# Thermal collapse of the cross-spectrum in a matched power splitter

## The readings

**Student:** In the splitter exercise one cross-spectrum is negative, although the load at the input delivers positive noise power. Both channels see the same load, so I expect half of its noise times the gain. I suspect a misprinted sign.

**Lecturer:** Let us fix the arrangement before we change a sign. A termination of real impedance $Z_0$ drives port 1 of a two-way splitter mounted in a bath at 77 K. Its noise temperature is $T_s$, meaning that its available noise power per unit bandwidth is $kT_s$, with $k$ Boltzmann's constant. Ports 2 and 3 each feed a linear amplifier of input impedance $Z_0$. All noise is stationary and Gaussian with zero mean, the time dependence is $e^{j\omega t}$, spectra are one-sided, and angle brackets denote ensemble means per unit bandwidth. With the amplifier outputs $y_2$ and $y_3$ scaled so that a squared modulus is a power, the analyser estimates

$$P_2=\langle|y_2|^2\rangle,\qquad P_3=\langle|y_3|^2\rangle,\qquad C=\mathrm{Re}\,\langle y_2y_3^*\rangle .$$

Each reading is an average of $M=$ 1000000 independent records in one frequency bin at $f=$ 1 GHz. The readings were made for the exercise. The cross-spectra are rounded to steps of $q=$ 1 aW/Hz and the auto-spectra to steps of 10 aW/Hz.

| Run | At port 1 | Thermometer (K) | $C$ (aW/Hz) | $P_2$ (aW/Hz) | $P_3$ (aW/Hz) |
|---|---|---|---|---|---|
| c | cold load | 77 | −42 | 2160 | 2030 |
| v | check load | 200 | 848 | 3120 | 2860 |
| h | warm load | 300 | 1567 | 3890 | 3540 |
| u | source under test | 300 | 1702 | 4030 | 3660 |

The three loads are passive, so their noise temperatures are their physical temperatures. The source under test has the physical temperature $T_p$ shown, and it may add an excess noise $T_x$, so that its noise temperature is $T_u=T_p+T_x$. You are to find the gain, the temperature $T_r$ of the splitter's isolation resistor, and $T_x$, each with its uncertainty.

## Where the minus sign comes from

**Student:** Why should the resistor enter? It connects the two outputs, and the source drives those in phase. No source current flows through it.

**Lecturer:** It has a noise current of its own. Take an ideal Wilkinson splitter at its centre frequency: two lossless quarter-wave lines of impedance $\sqrt2\,Z_0$ run from node 1 to nodes 2 and 3, and a resistor $2Z_0$ joins nodes 2 and 3. The current entering one end of such a line is $j/(\sqrt2\,Z_0)$ times the voltage at the other end.

Represent the termination by a noise current $i_s$ injected at node 1. The resistor's noise current $i_r$ is drawn from node 3 and injected at node 2. The two are independent, and Nyquist's theorem gives

$$\langle|i_s|^2\rangle=\frac{4kT_s}{Z_0},\qquad \langle|i_r|^2\rangle=\frac{4kT_r}{2Z_0}. \tag{1}$$

This is the classical form, with the premise $hf\ll kT$, where $h$ is Planck's constant. At the bath temperature $hf/kT$ is 6.2 × 10⁻⁴. Let the amplifiers also inject noise currents $i_2$ and $i_3$ at their inputs. Kirchhoff's current law at the three nodes, multiplied by $Z_0$, reads

$$\begin{aligned}
V_1+\frac{j}{\sqrt2}(V_2+V_3)&=Z_0\,i_s,\\
\frac{j}{\sqrt2}V_1+V_2+\frac12(V_2-V_3)&=Z_0\,(i_r+i_2),\\
\frac{j}{\sqrt2}V_1+V_3+\frac12(V_3-V_2)&=Z_0\,(-i_r+i_3).
\end{aligned}$$

Add and subtract the last two.

**Student:** In the sum the resistor drops out, and eliminating $V_1$ with the first equation leaves $2(V_2+V_3)=Z_0(-j\sqrt2\,i_s+i_2+i_3)$. In the difference the source drops out, leaving $2(V_2-V_3)=Z_0(2i_r+i_2-i_3)$. So

$$V_2=\frac{Z_0}{2}\left(-\frac{j\,i_s}{\sqrt2}+i_r+i_2\right),\qquad V_3=\frac{Z_0}{2}\left(-\frac{j\,i_s}{\sqrt2}-i_r+i_3\right). \tag{2}$$

**Lecturer:** Set the amplifier currents aside for a moment and call the rest of $V_n/\sqrt{Z_0}$ the output wave $b_n$. Then

$$b_2=a_s+a_r,\qquad b_3=a_s-a_r,$$

with $a_s=-j\sqrt{Z_0}\,i_s/(2\sqrt2)$ and $a_r=\sqrt{Z_0}\,i_r/2$. The source arrives in phase and the resistor in antiphase. From (1), $\langle|a_s|^2\rangle=kT_s/2$ and $\langle|a_r|^2\rangle=kT_r/2$. The mixed products average to zero by independence, so

$$\langle|b_2|^2\rangle=\langle|b_3|^2\rangle=\frac k2(T_s+T_r),\qquad \langle b_2b_3^*\rangle=\frac k2(T_s-T_r). \tag{3}$$

**Student:** Then a resistor warmer than the source gives a negative power.

**Lecturer:** It gives a negative difference of two powers. The even combination $(b_2+b_3)/\sqrt2$ carries $kT_s$, and the odd combination $(b_2-b_3)/\sqrt2$ carries $kT_r$. Both are positive, and the cross-spectrum is half the first minus half the second. At $T_s=T_r$ the two outputs are uncorrelated, although each still carries $kT_s$.

**Student:** You set the amplifier currents aside. They flow back into the splitter, and anything that crosses to the other channel will be correlated.

**Lecturer:** In (2), $i_2$ is absent from $V_3$ and $i_3$ is absent from $V_2$. That is the isolation, and we obtained it with port 1 terminated in $Z_0$. Collect each amplifier's input current and its internal noise into one input-referred wave $e_n$, with $\langle|e_n|^2\rangle=kT_{An}$. Take $e_2$ and $e_3$ to be independent of each other, of the source and of the resistor. The outputs are $y_n=g_n(b_n+e_n)$, with power gains $G_n=|g_n|^2$. We take the channel phases to be equalised, so that $g_2g_3^*=G=\sqrt{G_2G_3}$ is real and positive. Then

$$C=m\,(T_s-T_r),\qquad m=\frac{Gk}{2}, \tag{4}$$

$$P_n=G_nk\left(\frac{T_s+T_r}{2}+T_{An}\right). \tag{5}$$

Your expectation was $C=mT_s$. Anyone who divides $C$ by $m$ and calls the quotient the source's noise temperature is too low by $T_r$. For a purely thermal source at 300 K and a resistor at 77 K, the quotient is a fraction 0.743 of the true value, which is 1.29 dB low. With the resistor at the source's physical temperature, the quotient is $T_x$: the thermal floor has cancelled, and a purely thermal source reads zero. That is the collapse.

**Student:** Then I would choose another splitter. The cancellation could be an accident of the value $2Z_0$.

**Lecturer:** It follows from matching and isolation. By Bosma's theorem, a passive linear network at a uniform temperature $T_r$, with scattering matrix $S$, emits noise waves with the correlation matrix $kT_r(\mathbb 1-SS^\dagger)$ in the classical limit. Let the outputs be matched and isolated, $S_{22}=S_{33}=S_{23}=S_{32}=0$, and write $S_{21}=t_2$ and $S_{31}=t_3$. The $(2,3)$ element of that matrix is $-kT_r\,t_2t_3^*$. A matched source absorbs what the splitter emits at port 1 and contributes $kT_s\,t_2t_3^*$. Together,

$$\langle b_2b_3^*\rangle=k\,t_2t_3^*\,(T_s-T_r). \tag{6}$$

Our circuit has $t_2=t_3=-j/\sqrt2$, which returns (3). Another design with these properties, even a lossy one, can change the factor in front, but its null stays at $T_s=T_r$.

## Inferring the parameters

**Student:** Fine, but then $T_r$ needs no inferring. The splitter sits in a bath at 77 K.

**Lecturer:** None of our premises puts the resistor at the bath temperature, and run c tests whether it is there. Its load is at 77 K, so your value predicts $C=0$. The reading is −42 aW/Hz. By (4), the sign you wanted to change says that the resistor is warmer than that load. We therefore treat $T_r$ as an unknown that is the same in all four runs.

**Student:** Then I would take it from the auto-spectra, which are larger numbers.

**Lecturer:** In (5), raise $T_r$ by any amount and lower both $T_{An}$ by half that amount. Every auto-spectrum stays the same, whatever $T_s$ is, so they cannot separate the resistor from the amplifiers. We shall need them for the error bars.

Equation (4) is a straight line in $T_s$ with two unknowns. Runs c and h, with load temperatures $T_c$ and $T_h$, fix its slope:

$$m=\frac{C_h-C_c}{T_h-T_c}. \tag{7}$$

Any reading $C$ then corresponds to the input temperature

$$T(C)=(1-w)\,T_c+w\,T_h,\qquad w=\frac{C-C_c}{C_h-C_c}. \tag{8}$$

The resistor temperature is the null of the line, $T_r=T(0)$, and the source has $T_u=T(C_u)$.

**Student:** I get a slope of 7.215 aW/(Hz K), so $G=2m/k$ is 1.045 × 10⁶, or 60.19 dB. The null lies at $T_r=$ 82.8 K. The source has $T_u=$ 318.7 K, which makes $T_x=$ 18.7 K.

**Lecturer:** Compare that with the uncorrected quotient $C_u/m=$ 235.9 K. It is 1.31 dB below $T_u$, and it is below the source's own thermal floor of 300 K. Adding the bath temperature to it in place of $T_r$ would give an excess of 12.9 K, too small by the 5.8 K that separate resistor and bath. With the resistor at 300 K, the same source would read 12.3 dB low.

**Student:** Had I recorded the modulus of the cross-spectrum, I would not have needed to equalise the phases.

**Lecturer:** You would have lost the sign of run c. Put $|C_c|$ into (7) and (8), and the null moves to 70.9 K, on the wrong side of the bath temperature. The modulus folds the straight line into a V, and run c lies on the other branch from run h.

Compare your expectation $mT_s$ with the calibrated line $m(T_s-T_r)$ and its modulus, all drawn with $m=$ 7.215 aW/(Hz K). The three load readings follow the calibrated line, which changes sign at $T_r=$ 82.8 K, where the modulus folds, just above the temperature of run c. The reading $C_u$ meets your line at 235.9 K and the calibrated line at 318.7 K, and the gap between them is $T_r$.

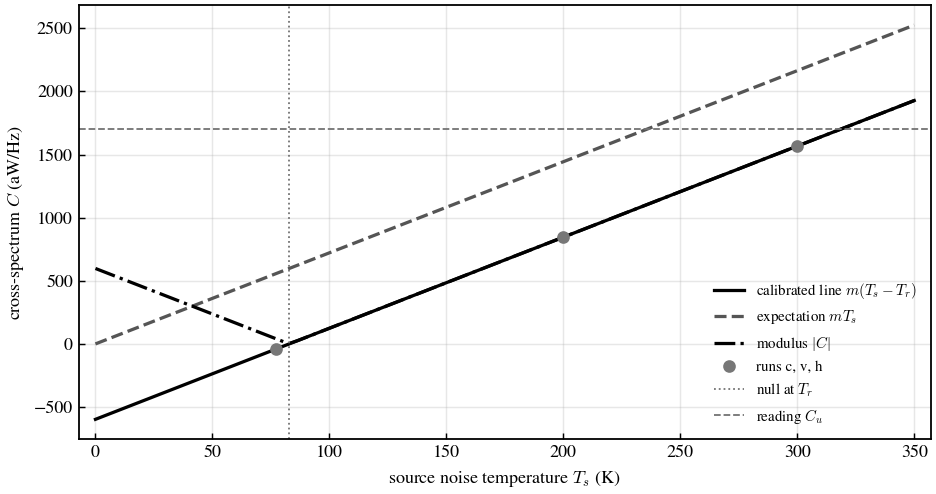

## How the errors carry through

**Student:** The cold reading is a small correlation between two much larger noises. It could be a fluctuation.

**Lecturer:** Then we need its variance. Scale one record so that its mean squares are the spectral densities, and write $y_2=x_1+jx_2$ and $y_3=z_1+jz_2$. We take these Fourier amplitudes to be circular Gaussian variables. Since $\langle y_2y_3^*\rangle$ is real, the pairs $(x_1,z_1)$ and $(x_2,z_2)$ are independent, each with variances $P_2/2$ and $P_3/2$ and covariance $C/2$. The record contributes $x_1z_1+x_2z_2$ to the estimate of $C$. For either pair, Isserlis' theorem for Gaussian moments gives

$$\langle x^2z^2\rangle=\langle x^2\rangle\langle z^2\rangle+2\langle xz\rangle^2,$$

so the variance of $xz$ is $(P_2P_3+C^2)/4$. Adding the two pairs and averaging $M$ records gives the variance $(P_2P_3+C^2)/(2M)$.

At $T_s=T_r$, therefore, the estimate scatters about zero with the standard deviation $\sqrt{P_2P_3/(2M)}$. Longer averaging drives it towards zero, and the source's floor does not reappear.

**Student:** The gain may also drift between runs, and the numbers are rounded.

**Lecturer:** A gain factor common to all runs cancels in $w$. For changes between runs, assume independent relative errors of standard deviation $\varepsilon=$ 0.1 %. Treat rounding as an independent error spread uniformly over one step, which has the variance $q^2/12$. A reading in run $i$ then has

$$\sigma_i^2=\frac{P_{2i}P_{3i}+C_i^2}{2M}+\varepsilon^2C_i^2+\frac{q^2}{12}. \tag{9}$$

Inserting the tabulated values gives 1.51, 2.37, 3.26 and 3.44 aW/Hz for runs c, v, h and u. The cold reading lies 28 standard deviations below zero.

For the thermometers, assume independent errors of standard deviation $\sigma_T=$ 0.3 K. Now differentiate (8), keeping the first order in all errors.

**Student:** The weight changes by

$$\delta w=\frac{\delta C-(1-w)\,\delta C_c-w\,\delta C_h}{C_h-C_c},$$

and this enters $T$ multiplied by $T_h-T_c$. Each calibration run then appears through a single combination of its thermometer error and its reading error,

$$d_c=\delta T_c-\frac{\delta C_c}{m},\qquad d_h=\delta T_h-\frac{\delta C_h}{m}.$$

In these terms (8) and (7) give

$$\delta T=(1-w)\,d_c+w\,d_h+\frac{\delta C}{m},\qquad \frac{\delta m}{m}=\frac{d_c-d_h}{T_h-T_c}. \tag{10}$$

**Lecturer:** The errors $d_c$ and $d_h$ are independent, with the variances $s_c^2=\sigma_T^2+\sigma_c^2/m^2$ and $s_h^2=\sigma_T^2+\sigma_h^2/m^2$. That makes $s_c=$ 0.37 K and $s_h=$ 0.54 K. For a reading from a further run $i$,

$$\operatorname{var}T=(1-w)^2s_c^2+w^2s_h^2+\frac{\sigma_i^2}{m^2},\qquad \frac{\operatorname{var}m}{m^2}=\frac{s_c^2+s_h^2}{(T_h-T_c)^2}. \tag{11}$$

For $T_r$ the last term of $\operatorname{var}T$ is absent, because $C=0$ is a definition and carries no reading error. The gain has a relative uncertainty of 0.29 %. The temperatures have the following contributions, which add in quadrature.

| Quantity | Value (K) | $w$ | Run c (K) | Run h (K) | Own reading (K) | Total (K) |
|---|---|---|---|---|---|---|
| $T_r$ | 82.8 | 0.026 | 0.36 | 0.01 | none | 0.36 |
| $T(C_v)$ | 200.3 | 0.553 | 0.16 | 0.30 | 0.33 | 0.47 |
| $T_u$ | 318.7 | 1.084 | 0.03 | 0.59 | 0.48 | 0.76 |

The null lies close to run c, which dominates its error. The source lies close to run h, and run c makes the smallest of its three contributions. The excess $T_x=T_u-T_p$ also contains the error of the source's thermometer, which brings its uncertainty to 0.81 K.

**Student:** Two points fit a straight line whether the model is right or wrong.

**Lecturer:** That is why run v was left out of the fit. Its inferred temperature exceeds its thermometer reading by 0.35 K. The standard deviation of that difference, including the thermometer, is 0.56 K. The line passes this test within one standard deviation.

**Student:** I still get another error for the source. I write $T_u=T_r+C_u/m$. The quotient has an uncertainty of 0.84 K, and adding that of $T_r$ in quadrature gives 0.91 K, which is more than your 0.76 K.

**Lecturer:** Your two terms share the calibration runs. Let $w_r$ and $w_u$ be the weights for the null and for the source. Subtracting the two cases of (10),

$$\delta\!\left(\frac{C_u}{m}\right)=(w_u-w_r)(d_h-d_c)+\frac{\delta C_u}{m},$$

while $\delta T_r=(1-w_r)\,d_c+w_r\,d_h$. A positive $d_c$ raises the null and lowers the quotient. The covariance is

$$\operatorname{cov}\!\left(T_r,\frac{C_u}{m}\right)=(w_u-w_r)\left[w_r\,s_h^2-(1-w_r)\,s_c^2\right],$$

which comes to −0.13 K². Add twice this to your variance and you recover the value in the table.

**Student:** And if I average for longer?

**Lecturer:** That reduces the first term of (9). The thermometers, the drift and the rounding remain, so as $M\to\infty$ the uncertainty of $T_u$ falls to 0.47 K and no further.

## What the readings leave open

**Student:** One premise still bothers me. You joined the source to the splitter without loss. A warm, lossy line adds noise, and that might be what you have called a warm resistor.

**Lecturer:** Insert a matched line of power transmission $\eta$ at a uniform temperature $T_l$, the same in all runs. It passes $\eta kT_s$ and, by Bosma's theorem, emits $(1-\eta)kT_l$. Port 1 still sees $Z_0$, so we replace $T_s$ in (4) by $\eta T_s+(1-\eta)T_l$:

$$C=\frac{\eta Gk}{2}\,(T_s-T_0),\qquad T_0=\frac{T_r-(1-\eta)\,T_l}{\eta}. \tag{12}$$

This is again a straight line. Its slope and its null are two numbers, and further loads cannot resolve them into the four parameters $G$, $\eta$, $T_l$ and $T_r$. The gain we found is then $\eta G$, and the null we found is $T_0$.

**Student:** So the resistor could be at the bath temperature after all.

**Lecturer:** Solve (12) for it:

$$T_r=\eta\,T_0+(1-\eta)\,T_l. \tag{13}$$

This is a weighted mean of the null and the line temperature. The null is above the bath temperature, so for any line that is no colder than the bath, the resistor is above it too. A line warmer than the null moves the inferred resistor temperature further up. With an assumed $\eta=$ 0.98 and an assumed $T_l=$ 300 K, (13) gives 87.2 K. That shift of 4.3 K is more than ten times the uncertainty in the table, so the value of $T_r$ and its error bar rest on the premise of a lossless input line.

**Student:** Then the source temperature must be equally uncertain.

**Lecturer:** Equation (8) used nothing about the line $C(T_s)$ except that it is straight and the same in every run. Equation (12) meets both conditions, provided the loads and the source are attached at the same plane. The source temperature and its error are therefore unchanged by $\eta$ and $T_l$.

For the lossless model the readings give a gain of 60.19 dB with a relative uncertainty of 0.29 %, and a resistor at 82.8 ± 0.4 K. With or without the lossy line, they give a source noise temperature of 318.7 ± 0.8 K, which lies 18.7 ± 0.8 K above its thermal floor.